# The absorption coefficient that gives the bottom of a resist film the most energy

A resist film of thickness $T$ is lit from above. If it absorbs weakly, little energy is left anywhere in it. If it absorbs strongly, the upper layers take the light before it reaches the bottom. This guide finds the absorption coefficient between these extremes that maximises the energy absorbed per volume at the bottom. Cover the text below each question until you have written down a prediction.

## Premises and conventions

1. The film fills $0\le z\le T$, with depth $z$ measured downward from its top surface. The illumination is laterally uniform and at normal incidence.
2. $E$ is the energy per area that has entered the film, so reflection at the top surface is already subtracted. $E$ and $T$ stay fixed while the absorption coefficient varies.
3. The absorption coefficient $\alpha>0$ is the same at every depth and does not change during exposure. It describes the decay of the energy flux, not of the field amplitude, and belongs to the natural exponential.
4. Light travels downward only: the interface under the film reflects nothing, and scattering is left out.
5. Energy is counted where the photon is absorbed. Its later transport by electrons is left out.

"The bottom" means the limit $z\to T$ from inside the film.

## Step 1: the light that reaches depth $z$

Let $\Phi(z)$ be the energy per area that passes depth $z$. A thin slice of thickness $dz$ absorbs the fraction $\alpha\,dz$ of what reaches it.

**Predict:** which differential equation does $\Phi$ obey, and what is its solution?

The loss across the slice is $\Phi(z)-\Phi(z+dz)=\alpha\Phi(z)\,dz$ to first order in $dz$, so

$$\frac{d\Phi}{dz}=-\alpha\Phi,\qquad \Phi(0)=E .$$

Multiplying by $e^{\alpha z}$ turns this into $\frac{d}{dz}\left(\Phi e^{\alpha z}\right)=0$. The product therefore keeps its value at $z=0$, which is $E$, and

$$\Phi(z)=E\,e^{-\alpha z}.$$

This is the Beer-Lambert law.

## Step 2: the energy absorbed per volume

**Predict:** is the absorbed energy density $w(z)$ equal to $\Phi(z)$, or does another factor enter?

$\Phi$ is an energy per area, while $w$ is an energy per volume. By premise 4, the energy lost from the beam in a slice is the energy absorbed there, so $w\,dz=-d\Phi$ and

$$w(z)=-\frac{d\Phi}{dz}=\alpha E\,e^{-\alpha z}.$$

The factor $\alpha$ converts passing light into absorbed light. Integration over the film confirms the energy balance:

$$\int_0^T w(z)\,dz=E\left(1-e^{-\alpha T}\right)=E-\Phi(T).$$

The absorbed fraction of the entering light is thus

$$A=1-e^{-\alpha T}.$$

## Step 3: the function to maximise

At the bottom the density is

$$b(\alpha)=\alpha E\,e^{-\alpha T}.$$

**Predict:** what happens to $b$ as $\alpha\to0$ and as $\alpha\to\infty$?

As $\alpha\to0$, the exponential tends to 1 and the prefactor to 0, so $b\to0$. For large $\alpha$, the series of the exponential has positive terms, which gives $e^{\alpha T}>\alpha^2T^2/2$. Hence

$$0<b(\alpha)<\frac{2E}{\alpha T^2},$$

and $b\to0$ again. A positive continuous function that vanishes at both ends has a maximum in between.

## Step 4: the location of the maximum

**Predict:** differentiate $b$ with respect to $\alpha$ at fixed $E$ and $T$. Which factor can change sign?

The product rule gives

$$\frac{db}{d\alpha}=E e^{-\alpha T}-\alpha T E e^{-\alpha T}=E\,(1-\alpha T)\,e^{-\alpha T}.$$

Since $E$ and the exponential are positive, the sign is that of $1-\alpha T$. The density rises strictly for $\alpha<1/T$ and falls strictly for $\alpha>1/T$. The single global maximum is therefore at

$$\boxed{\alpha^*=\frac1T}$$

The optimum film is one attenuation length thick.

## Step 5: what the optimum film does with the light

**Predict:** does the optimum film absorb half of the entering light, more than half, or all of it?

Setting $\alpha T=1$ in the earlier results gives

$$b_{\max}=\frac{E}{eT},\qquad A^*=1-\frac1e .$$

The absorbed fraction is 0.632, more than half. The remaining fraction $1/e$ leaves through the bottom. This loss belongs to the optimum: raising $\alpha$ further increases $A$, but it lowers $b$ by Step 4.

The density at the top is $w(0)=\alpha E$, so the top-to-bottom ratio is

$$\frac{w(0)}{w(T)}=e^{\alpha T},$$

which equals $e$ at the optimum. Maximising the bottom density does not make the film uniformly exposed.

## Step 6: the cost of missing the optimum

Introduce the optical thickness $x=\alpha T$ and divide $b$ by its maximum:

$$g(x)=\frac{b}{b_{\max}}=x\,e^{1-x}.$$

Write $x=1+\delta$, where $\delta$ is the fractional error in $\alpha$.

**Predict:** does a small error cost an amount proportional to $\delta$ or to $\delta^2$?

The linear term vanishes at a maximum. Expanding the exponential gives

$$g(1+\delta)=(1+\delta)e^{-\delta}=1-\frac{\delta^2}{2}+\frac{\delta^3}{3}+\dots$$

The loss is quadratic to leading order.

**Predict:** for the same size of error, is it better to absorb too strongly or too weakly?

For $0<\delta<1$, compare the two sides:

$$g(1+\delta)-g(1-\delta)=(1+\delta)e^{-\delta}-(1-\delta)e^{\delta}=2\left(\delta\cosh\delta-\sinh\delta\right).$$

The bracket is zero at $\delta=0$, and its derivative $\delta\sinh\delta$ is positive for $\delta>0$. The difference is therefore positive. An excess in $\alpha$ costs less bottom density than an equal shortfall.

## Step 7: the same optimum as a saving of light

Suppose the bottom must receive a prescribed density $w_c$.

**Predict:** which $\alpha$ needs the least entering energy?

Solving $w_c=\alpha E e^{-\alpha T}$ for $E$ gives

$$E_{\mathrm{req}}(\alpha)=\frac{w_c\,e^{\alpha T}}{\alpha}.$$

The factor multiplying $w_c$ is the reciprocal of $b/E$, so it is smallest where $b/E$ is largest. The minimum is again at $\alpha=1/T$:

$$E_{\mathrm{req,min}}=e\,T\,w_c .$$

The roles of $\alpha$ and $T$ cannot be exchanged here. At fixed $\alpha$ and $E$,

$$\frac{\partial}{\partial T}\left(\alpha E e^{-\alpha T}\right)=-\alpha^2E\,e^{-\alpha T}<0,$$

so a thinner film has a larger bottom density at every thickness. The condition $\alpha T=1$ selects the best $\alpha$ for a given $T$, not the best $T$ for a given $\alpha$.

## Step 8: two films with the same bottom density

**Predict:** if a film has $x<1$, can a more strongly absorbing film of equal thickness receive the same bottom density?

By Step 4, $g$ rises strictly from 0 to 1 on $0<x<1$ and falls strictly from 1 to 0 on $x>1$. Each value between 0 and 1 is therefore taken once on either side. Every $x<1$ has exactly one partner $x'>1$ with

$$x'e^{-x'}=x\,e^{-x}.$$

At equal $E$ the partner has the same bottom density, but its top density is larger by the factor $x'/x$, because $w(0)=\alpha E$.

## Numerical illustration: a model tin-oxo cluster resist

Take a model tin-oxo cluster film of thickness 20 nm, exposed at a wavelength of 13.5 nm. The energy entering it is set to $E=$ 300 J/m². Its assumed absorption coefficient is $\alpha=$ 0.02 nm⁻¹, so the results describe this model and not a measured material.

**Predict:** should the absorption coefficient be raised or lowered to help the bottom?

The optimum is $\alpha^*=1/T=$ 0.0500 nm⁻¹. The model film has $x=\alpha T=$ 0.400, which is below 1, so its coefficient should be raised.

The photon energy $hc/\lambda$ is 91.8 eV. Dividing $w$ by it gives the mean number of absorbed photons per volume. The formulas above then yield:

| Quantity | Model film | Optimum film |
|---|---:|---:|
| Absorption coefficient (nm⁻¹) | 0.02 | 0.0500 |
| Absorbed fraction $A$ | 0.330 | 0.632 |
| Bottom energy density (eV/nm³) | 25.1 | 34.4 |
| Absorbed photons at the bottom (nm⁻³) | 0.273 | 0.375 |
| Top-to-bottom ratio | 1.49 | 2.72 |

The model film reaches a fraction $g=$ 0.729 of the greatest possible bottom density. To match the optimum film at the bottom, it would need an entering energy of 412 J/m².

Its strongly absorbing partner from Step 8 has $x'=$ 2.02, or $\alpha'=$ 0.101 nm⁻¹. That film receives the same bottom density from the same entering energy, while its top density is 5.05 times that of the model film. The optimum coefficient lies between the two.

The bottom density climbs steeply to its maximum at $\alpha^*$ and falls more gradually beyond it, so the model film and its partner meet the curve at the same height on opposite sides of the peak. The curve shows $b(\alpha)$ with the thickness fixed at $T=$ 20 nm and the entering energy at $E=$ 300 J/m².

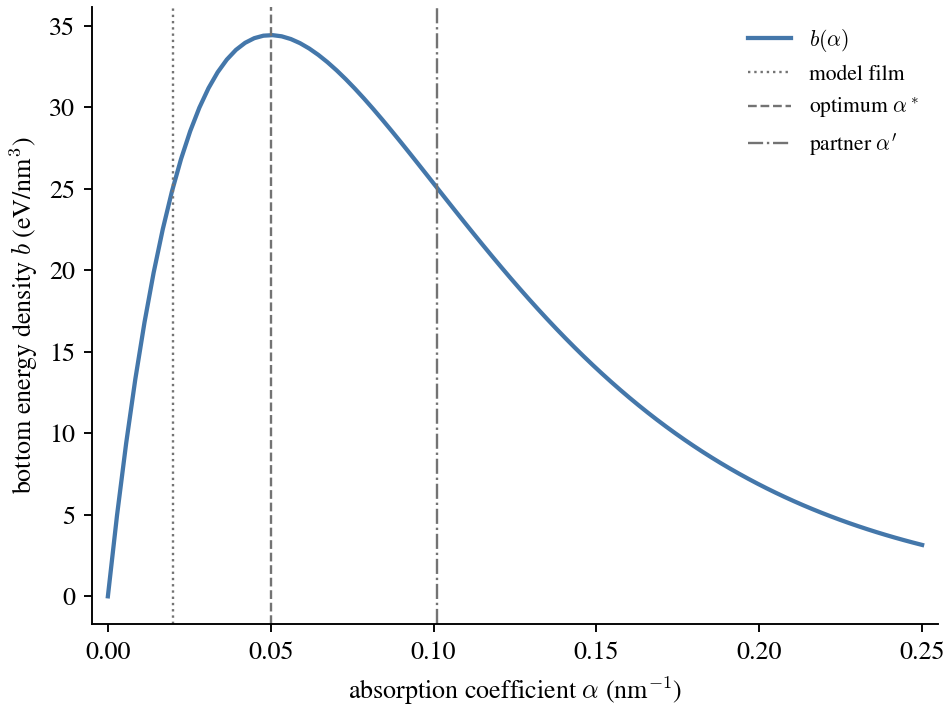

